# Phase separation in the $t$–$J$ model

## Problem 1. The undoped energy and a lower bound

**Lecturer:** Take electrons at zero temperature on a periodic square lattice of $N$ sites, with even side lengths and lattice constant 1. No site may hold two electrons, and the Hamiltonian is

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(\tilde c^\dagger_{i\sigma}\tilde c_{j\sigma}+\text{h.c.}\right)+J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14 n_in_j\right).$$

Here $t>0$ and $J>0$, each nearest-neighbour bond is counted once, and the tilde denotes projection onto states without double occupancy. The electron number on site $i$ is $n_i$, and its spin $\mathbf S_i$ is measured in units of $\hbar$. The model contains no long-range Coulomb interaction.

An empty site is a hole, the doping $x$ is the number of holes per site, and energies per site are taken in the limit $N\to\infty$. Write the ground-state energy per site of the undoped antiferromagnet as $E(0)=-2BJ$, which defines $B$. Find upper and lower bounds on $B$, and a lower bound on the ground-state energy per site $E_{\rm gs}(x)$.

### Solution

**Student:** At $x=0$ nothing can hop, and there are two bonds per site, so $-BJ$ is the energy per bond. In the Néel state every bond has $\langle\mathbf S_i\cdot\mathbf S_j\rangle=-1/4$ and energy $-J/2$. Why is $B$ not simply $1/2$?

**Lecturer:** The spin-flip terms turn the Néel state into other configurations, so it is a trial state and no eigenstate. Your calculation gives $B\ge 1/2$ by the variational principle.

For the other side, write $H$ as half the sum of $N$ stars, each made of one site and its four bonds. A star has the Hamiltonian $J(\mathbf S_0\cdot\mathbf L-1)$, where $\mathbf L$ is the total spin of the four neighbours, with quantum number $\ell=0$, 1 or 2. The product $\mathbf S_0\cdot\mathbf L$ vanishes for $\ell=0$, and otherwise has the eigenvalues $\ell/2$ and $-(\ell+1)/2$. The lowest energy of a star is therefore $-5J/2$. The lowest eigenvalue of a sum is at least the sum of the lowest eigenvalues, so $E(0)\ge-5J/4$ and

$$\tfrac12\le B\le\tfrac58 .$$

We keep $B$ as a symbol in the formulas. For numbers we use the assumed value $B$ = 0.585, which lies in this interval.

**Student:** But holes break bonds and move at the same time. How can you bound their energy without solving for that motion?

**Lecturer:** Bound the two terms of $H$ separately. In the basis of hole positions and spin directions, hopping has no diagonal elements and connects each configuration to at most $4Nx$ others, with elements of modulus $t$. By Gershgorin's theorem none of its eigenvalues lies below $-4tNx$.

The exchange term leaves the holes in place. On an occupied bond it equals $-J$ times the projector onto the singlet, and on a bond touching a hole it vanishes. Putting spins back on the empty sites and restoring their bonds adds operators with no positive eigenvalue, which cannot raise the lowest eigenvalue. The exchange energy is thus at least $-2BJN$. Adding the two bounds gives

$$E_{\rm gs}(x)\ge-2BJ-4tx. \tag{1}$$

## Problem 2. The criterion for separation

**Lecturer:** Let $E(x)$ be the energy per site of a family of homogeneous states with $x>0$, and let $E(0)$ remain that of the undoped antiferromagnet. Define the energy per hole

$$e(x)=\frac{E(x)-E(0)}{x}. \tag{2}$$

Suppose that $e$ takes its least value at a single doping $x_c$. Show that for $0<x<x_c$ the homogeneous state has a higher energy than a mixture of two phases, and find the best mixture.

### Solution

**Lecturer:** Put all the holes into a fraction $f$ of the sites, where their density is $y\ge x$, and leave the rest undoped. Conservation of holes requires $f=x/y$. The energy per site is

$$E_{\rm mix}=(1-f)E(0)+fE(y)=E(0)+x\,e(y).$$

At fixed $x$ this is least for $y=x_c$, a choice that is available when $x<x_c$. The homogeneous state is the case $y=x$, and it lies higher by

$$E(x)-E_{\rm mix}=x\,[e(x)-e(x_c)]>0. \tag{3}$$

**Student:** You have left out the wall between the two regions. Could its energy cancel the gain?

**Lecturer:** Choose a straight wall. It cuts a number of bonds of order $\sqrt N$, and each cut bond changes the energy by an amount of order $t+J$ at most. The cost per site falls as $1/\sqrt N$, while the gain (3) is independent of $N$.

**Student:** You also decided in advance that one region is undoped. Why not mix two doped phases, or three?

**Lecturer:** Take any fractions $f_i$ with dopings $y_i$, subject to $\sum_i f_i=1$ and $\sum_i f_iy_i=x$. An undoped component adds nothing to the energy measured from $E(0)$, so with the sum running over the doped ones,

$$E_{\rm mix}=E(0)+\sum_i f_i\,y_i\,e(y_i)\ge E(0)+x\,e(x_c).$$

Equality requires every doped component to have $y_i=x_c$. Since $x<x_c$, the remaining sites must be undoped. Within this family of states, adding holes below $x_c$ enlarges the hole-rich region and leaves its density unchanged.

If the minimum lies inside the range of dopings and $E$ is differentiable there, the condition $e'(x_c)=0$ reads

$$E'(x_c)=e(x_c).$$

The straight line from the undoped point then touches $E(x)$ at $x_c$, which is the Maxwell construction. Its slope $e(x_c)$ is the chemical potential of the holes throughout the coexistence range.

## Problem 3. A polarised hole-rich phase

**Lecturer:** Take as the homogeneous family the states in which every electron has spin up. Find their lowest energy per site $E_P(x)$ for $x\ll1$, through order $x^3$.

### Solution

**Student:** Two parallel spins have $\mathbf S_i\cdot\mathbf S_j=1/4$, so the exchange term vanishes on every bond. Why should an antiferromagnet give up all of its exchange energy?

**Lecturer:** In return, a hole reaches the lowest kinetic energy allowed by Problem 1. With all spins up, the Pauli principle already forbids double occupancy, so the projection has no effect. The electrons are free spinless fermions with the band

$$\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y).$$

The filled band has zero total energy. Removing the electron at $\mathbf k$ changes the energy by $-\varepsilon_{\mathbf k}=\varepsilon_{\mathbf k+(\pi,\pi)}$. After a shift of their momenta by $(\pi,\pi)$, the holes are therefore spinless fermions in the same band, whose bottom is at $-4t$. Near the bottom,

$$\varepsilon_{\mathbf k}=-4t+tk^2-\frac{t}{12}\left(k_x^4+k_y^4\right)+\dots$$

Keep the first two terms and fill a disc of radius $k_F$ with one hole per momentum. Then

$$x=\int_0^{k_F}\frac{k\,dk}{2\pi}=\frac{k_F^2}{4\pi},$$

and the energy per site is

$$\int_0^{k_F}\frac{k\,dk}{2\pi}\,(-4t+tk^2)=-4tx+2\pi t x^2. \tag{4}$$

**Student:** You have replaced the band by a parabola. If that lowers the energy artificially, a variational argument built on it fails.

**Lecturer:** It raises the energy. The inequality $\cos k\ge1-k^2/2$ gives $\varepsilon_{\mathbf k}\le-4t+tk^2$ at every momentum. The disc fits into the Brillouin zone for $k_F\le\pi$, that is for $x\le\pi/4$, and in that range (4) is an upper bound on $E_P(x)$.

The next term follows from first-order perturbation theory, by summing the quartic term over the same disc. The angular average of $k_x^4+k_y^4$ is $3k^4/4$, so the contribution is

$$-\frac{t}{16}\int_0^{k_F}\frac{k^5\,dk}{2\pi}=-\frac{tk_F^6}{192\pi}.$$

With $k_F^2=4\pi x$ this gives

$$E_P(x)=-4tx+2\pi tx^2-\frac{\pi^2}{3}tx^3+O(x^4). \tag{5}$$

## Problem 4. The critical doping at small $J/t$

**Lecturer:** Apply the criterion of Problem 2 to the polarised phase, using (4). Find $x_c$ and the energy per hole of the mixture, and then the leading shift of the boundary caused by the cubic term in (5).

### Solution

**Lecturer:** Insert (4) and $E(0)=-2BJ$ into (2):

$$e(x)=-4t+2\pi tx+\frac{2BJ}{x}. \tag{6}$$

The second term is the mean kinetic energy of a hole above the band bottom, and it favours spreading the holes out. The third is the exchange energy lost on the $1/x$ sites that belong to each hole, and it favours crowding them. The derivative $e'(x)=2\pi t-2BJ/x^2$ vanishes at one positive doping, and $e''(x)=4BJ/x^3$ is positive. The minimum is therefore at

$$x_c=\sqrt{\frac{BJ}{\pi t}},\qquad e_c\equiv e(x_c)=-4t+4\sqrt{\pi BJt}. \tag{7}$$

This is the Emery–Kivelson–Lin result for small $J/t$. Its premises are a fully polarised hole-rich phase and $x_c\ll1$, which means $BJ\ll\pi t$. For $0<x<x_c$ the polarised state separates into undoped antiferromagnet and a polarised region of doping $x_c$. By (3), the energy gained per site is

$$E_P(x)-E_{\rm mix}=2\pi t\,(x_c-x)^2. \tag{8}$$

**Student:** But (4) has the positive curvature $4\pi t$. A gas with positive compressibility is stable against small density changes, so what drives the separation?

**Lecturer:** The undoped point does not lie on that curve. As $x\to0$ the polarised energy tends to zero, while the antiferromagnet lies lower by $2BJ$. The gain comes from changing the magnetic state of a whole region.

You can write this as a balance of pressures. The pressure of the hole gas is minus the derivative of its total energy with respect to its number of sites, at fixed hole number:

$$P=xE_P'(x)-E_P(x).$$

Differentiating $e=(E_P+2BJ)/x$ gives $e'=(P-2BJ)/x^2$, so the minimum is at

$$P=2BJ. \tag{9}$$

The gas expands until the kinetic energy it gains from one more site equals the exchange energy lost on that site. Equation (9) holds for the full cosine band as well; call its solution $x_L$. From (5), $P=2\pi tx^2\,[1-\pi x/3+O(x^2)]$. Keeping the leading term returns (7), and keeping the next one gives

$$x_L=x_c\left[1+\frac{\pi x_c}{6}+O(x_c^2)\right]. \tag{10}$$

**Student:** The mixture is still a trial state. How far below it could the ground state lie?

**Lecturer:** Equation (1) bounds the ground state from below, and the mixture bounds it from above. For $0<x\le x_c\le\pi/4$,

$$-4t\le\frac{E_{\rm gs}(x)-E(0)}{x}\le-4t+4\sqrt{\pi BJt}. \tag{11}$$

No state can improve on the mixture by more than $4\sqrt{\pi BJt}$ per hole, and this margin vanishes as $J\to0$ at fixed $t$.

## Problem 5. Separate polarons as a competitor

**Student:** Your homogeneous state polarises the entire lattice however few holes there are, and that is why (6) diverges as $x\to0$. Suppose each hole polarises a small patch of its own. Would a uniform gas of such polarons not beat the mixture?

**Lecturer:** Test it in the following continuum model. A polaron is a polarised disc of radius $R$, large compared with the lattice constant, in an otherwise undisturbed antiferromagnet. The hole has the dispersion $-4t+tk^2$ and a wave function that vanishes at the rim. Each site in the disc costs $2BJ$, the rim has no energy of its own, and different discs do not overlap. Find the least energy per hole and compare it with $e_c$.

### Solution

**Student:** The lowest state in the disc is $J_0(j_0r/R)$, where $J_0$ is the Bessel function of order zero and $j_0$ = 2.405 is its first zero. The disc contains $\pi R^2$ sites, so

$$e_{\rm pol}(R)=-4t+\frac{j_0^2\,t}{R^2}+2\pi BJR^2 .$$

Setting the derivative to zero gives

$$R^4=\frac{j_0^2\,t}{2\pi BJ},\qquad e_{\rm pol}=-4t+2j_0\sqrt{2\pi BJt}. \tag{12}$$

That has the same square root as (7). Could the winner then depend on $J/t$?

**Lecturer:** The square root cancels in the ratio of the two energies measured from the band bottom:

$$\frac{e_{\rm pol}+4t}{e_c+4t}=\frac{j_0}{\sqrt2}.$$

This ratio is 1.70, which exceeds 1, so the mixture wins throughout the range of the two continuum descriptions.

To see why, give each hole the same polarised area $A$ in both states, so that the exchange costs are equal. Alone in a disc, a hole has the kinetic energy $\pi j_0^2t/A$ above the band bottom. In the shared region, with density $1/A$, it has on average $2\pi t/A$. The first exceeds the second by the factor $j_0^2/2$ = 2.89, so polarons lower their energy by merging.

**Student:** That disposes of two homogeneous competitors. It does not dispose of all of them.

**Lecturer:** For any other homogeneous state with $x<x_c$, the upper bound in (11) supplies a test: if its energy per hole exceeds $e_c$, it is not the ground state. To read (7) as the phase boundary of the ground state, we take as a premise that the polarised phase supplies the least value of $e$ among homogeneous states.

## Problem 6. Evaporation of single electrons at large $J/t$

**Lecturer:** Now drop the premise of polarisation and start from complete separation, with all electrons in the antiferromagnet and the remaining sites empty. This is the case $x_c=1$ of Problem 2. Find the condition under which single electrons do not evaporate into the empty region.

### Solution

**Student:** The empty lattice has $E(1)=0$, so $e(1)=2BJ$. An electron taken from the edge of the antiferromagnet breaks fewer bonds than one taken from the interior. Which cost am I supposed to use?

**Lecturer:** Remove a number of electrons proportional to $N$ and let the antiferromagnet shrink, keeping its wall straight. By Problem 2 the wall does not contribute to the energy per site, so the cost per electron is the bulk value $2BJ$.

Let the evaporated electrons have the density $n=1-x$, so low that the energies of separate particles add, and let their energy per electron be $-w$. Then $E=-wn$ to first order in $n$, and

$$e=\frac{2BJ-wn}{1-n}\simeq2BJ+(2BJ-w)\,n. \tag{13}$$

Evaporation lowers $e$ if $w>2BJ$ and raises it if $w<2BJ$. A single electron in the empty lattice sits at the band bottom, so $w=4t$. Single electrons therefore stop evaporating when

$$J>J_1,\qquad \frac{J_1}{t}=\frac2B. \tag{14}$$

The bounds on $B$ place $J_1/t$ between $16/5$ and 4. With the assumed $B$ it is 3.42.

## Problem 7. Evaporation of pairs

**Student:** Two electrons in a singlet gain $J$ whenever they are neighbours. If they bind, they keep some exchange energy and can still move. Does (14) then guarantee an empty hole-rich phase?

**Lecturer:** Decide that by solving the two-electron problem. Take a singlet with zero total momentum, the full symmetry of the square, and energy $-W$ with $W>8t$. Find $W$ as a function of $J$, and the coupling $J_2$ at which such pairs stop evaporating.

### Solution

**Lecturer:** Let $\psi(\mathbf r)$ be the amplitude for the separation $\mathbf r$. The ban on double occupancy sets $\psi(0)=0$, and by symmetry $\psi$ has a common value $a$ at the four neighbour vectors $\mathbf d$. Either electron can hop, so the relative motion has the hopping amplitude $2t$:

$$W\psi(\mathbf r)-2t\sum_{\mathbf d}\psi(\mathbf r+\mathbf d)=Ja\sum_{\mathbf d}\delta_{\mathbf r,\mathbf d}-8ta\,\delta_{\mathbf r,0}.$$

For $\mathbf r\ne0$ this is the Schrödinger equation, and the last term makes it hold at the origin too. Since $\sum_{\mathbf d}e^{-i\mathbf k\cdot\mathbf d}=-\varepsilon_{\mathbf k}/t$, its Fourier transform gives

$$\psi_{\mathbf k}=-a\,\frac{8t+J\varepsilon_{\mathbf k}/t}{W+2\varepsilon_{\mathbf k}}.$$

The condition $\psi(0)=0$ says that the average of $\psi_{\mathbf k}$ over the Brillouin zone vanishes. We need the lattice Green function

$$g=\int\frac{d^2k}{(2\pi)^2}\,\frac1{W+2\varepsilon_{\mathbf k}}=\frac{2}{\pi W}\,K\!\left(\frac{64t^2}{W^2}\right),$$

where $K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}\,d\theta$ is the complete elliptic integral. The zone average of $\varepsilon_{\mathbf k}/(W+2\varepsilon_{\mathbf k})$ is $(1-Wg)/2$. The condition becomes $16t^2g+J(1-Wg)=0$, or

$$J=\frac{16t^2}{W-1/g}. \tag{15}$$

**Student:** As $W$ falls to $8t$, the elliptic integral diverges and $J$ tends to $2t$. For large $W$, the ratio $J/W$ tends to 1. So there is a bound pair for every $J>2t$, and that includes $J_1$.

**Lecturer:** Yes. At $J_1$ the pair has $w=W/2>4t=2BJ_1$, so by (13) pairs still evaporate there. They stop when $W=4BJ$. Solving this together with (15), for the assumed $B$, gives $W/t$ = 8.037 and $J_2/t$ = 3.435, to be compared with $J_1/t$ = 3.419.

**Student:** Could they start evaporating again at still larger $J$?

**Lecturer:** By the Hellmann–Feynman theorem, $dW/dJ$ is the probability that the two electrons are neighbours, which is at most 1. Since $4B\ge2$, the cost $4BJ-W$ of releasing a pair increases with $J$ and crosses zero once. Thus (14) is the threshold for single electrons, and complete separation requires the stronger condition $J\ge J_2$.

## Problem 8. The square lattice at $J/t$ = 0.01

**Lecturer:** Take $J/t$ = 0.01, the assumed $B$ = 0.585, and a polarised hole-rich phase. Find the coexistence range. At the mean doping $x$ = 0.015, find the fraction of hole-rich sites, the spin per site and the energy gained by separation. Then determine how the boundary depends on the choice of $B$ and on the parabolic band.

### Solution

**Student:** Equation (7) gives $x_c$ = 0.0432, or one hole per 23.2 sites in the hole-rich region. Our mean doping is below that. From (12) the competing polaron has a radius of 3.54 lattice constants. Such discs would cover a fraction 0.59 of the lattice, less than the $\pi/4$ at which discs on a square array touch, so they need not overlap. The energies per hole are:

| State | Formula | Energy per hole divided by $t$ |
|---|---|---|
| Complete separation | $2BJ$ | 0.0117 |
| Separate polarons | (12) | -3.078 |
| Homogeneous polarised state | (6) | -3.126 |
| Antiferromagnet plus polarised region | (7) | -3.458 |

The last is the lowest of the four. But with $J$ so much smaller than $t$, how can exchange outweigh hopping?

**Lecturer:** The term $-4tx$ is fixed by the number of holes, so it is the same in the homogeneous polarised state and in the mixture. Exchange competes with the kinetic energy above the band bottom.

The holes collect in the fraction $f=x/x_c$ = 0.348 of the sites. Compressing them from $x$ to $x_c$ costs $2\pi tx(x_c-x)$ per lattice site, which is 0.00265 $t$. Restoring the antiferromagnet on the remaining sites gains $2BJ(1-f)$, which is 0.00763 $t$. The net gain is 0.00498 $t$ per site, in agreement with (8).

The energy per hole of the homogeneous polarised state passes through a minimum at $x_c$ = 0.0432 and rises steeply at lower doping, while the mixture stays at $e_c/t$ = -3.458; the gap between the two, multiplied by $x$, is the gain per site. Both are plotted against $x$ for the parabolic band, with $J/t$ = 0.01 and $B$ = 0.585. The horizontal lines mark the energy of separate polarons, which applies only while the discs do not overlap, and the lower bound $-4t$ of (11).

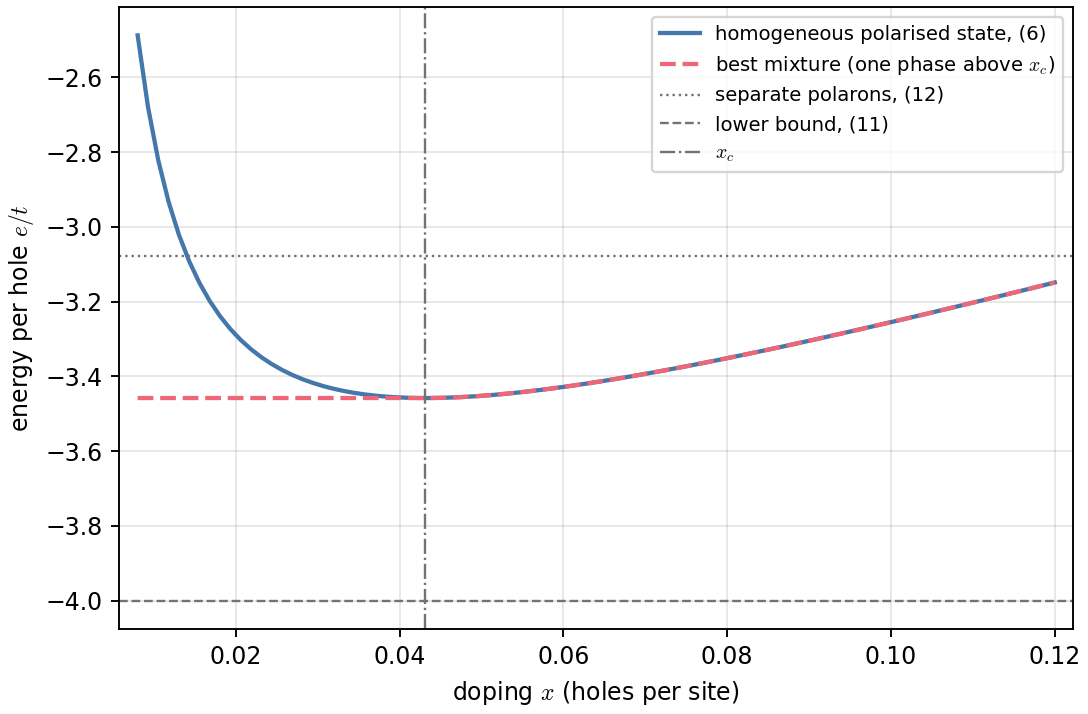

By the Lieb–Mattis theorem, the antiferromagnetic region has total spin zero when its two sublattices contain equally many sites. Each electron in the polarised region contributes $1/2$, so the spin per lattice site is $f(1-x_c)/2$ = 0.166.

**Student:** Those numbers rest on an assumed $B$ and on a parabola. How far can the boundary move?

**Lecturer:** Inserting the bounds $1/2\le B\le5/8$ into (7) confines $x_c$ between 0.0399 and 0.0446.

To remove the parabola, solve (9) with the cosine band. For a hole Fermi level $\mu$ between $-4t$ and 0, the occupied states have $|k_x|<k_0$ and $|k_y|<q(k_x)$, where

$$\cos k_0=-\frac{\mu}{2t}-1,\qquad \cos q=-\frac{\mu}{2t}-\cos k_x .$$

Because $E_P'(x)=\mu$, the pressure $P=\mu x-E_P$ is the integral of $\mu-\varepsilon_{\mathbf k}=2t(\cos k_y-\cos q)$ over the occupied states, with measure $d^2k/(2\pi)^2$. Carrying out the $k_y$ integrals gives

$$x=\frac1{\pi^2}\int_0^{k_0}q\,dk_x,\qquad P=\frac{2t}{\pi^2}\int_0^{k_0}(\sin q-q\cos q)\,dk_x .$$

The pressure increases with $\mu$, since $dP/d\mu=x$, so $P=2BJ$ has a single solution. Numerically it is $\mu/t$ = -3.464, with $x_L$ = 0.0442. By the tangent condition of Problem 2 this $\mu$ is also the energy per hole of the mixture, and it lies between the two bounds in (11). The boundary exceeds $x_c$ by 2.4 per cent, while the leading correction in (10) gives 2.3 per cent.

With the assumed $B$ and a polarised hole-rich phase, the square lattice at $J/t$ = 0.01 thus separates into an undoped antiferromagnet and a ferromagnetic hole gas for all positive dopings below 0.0432 in the parabolic band, or below 0.0442 in the full band.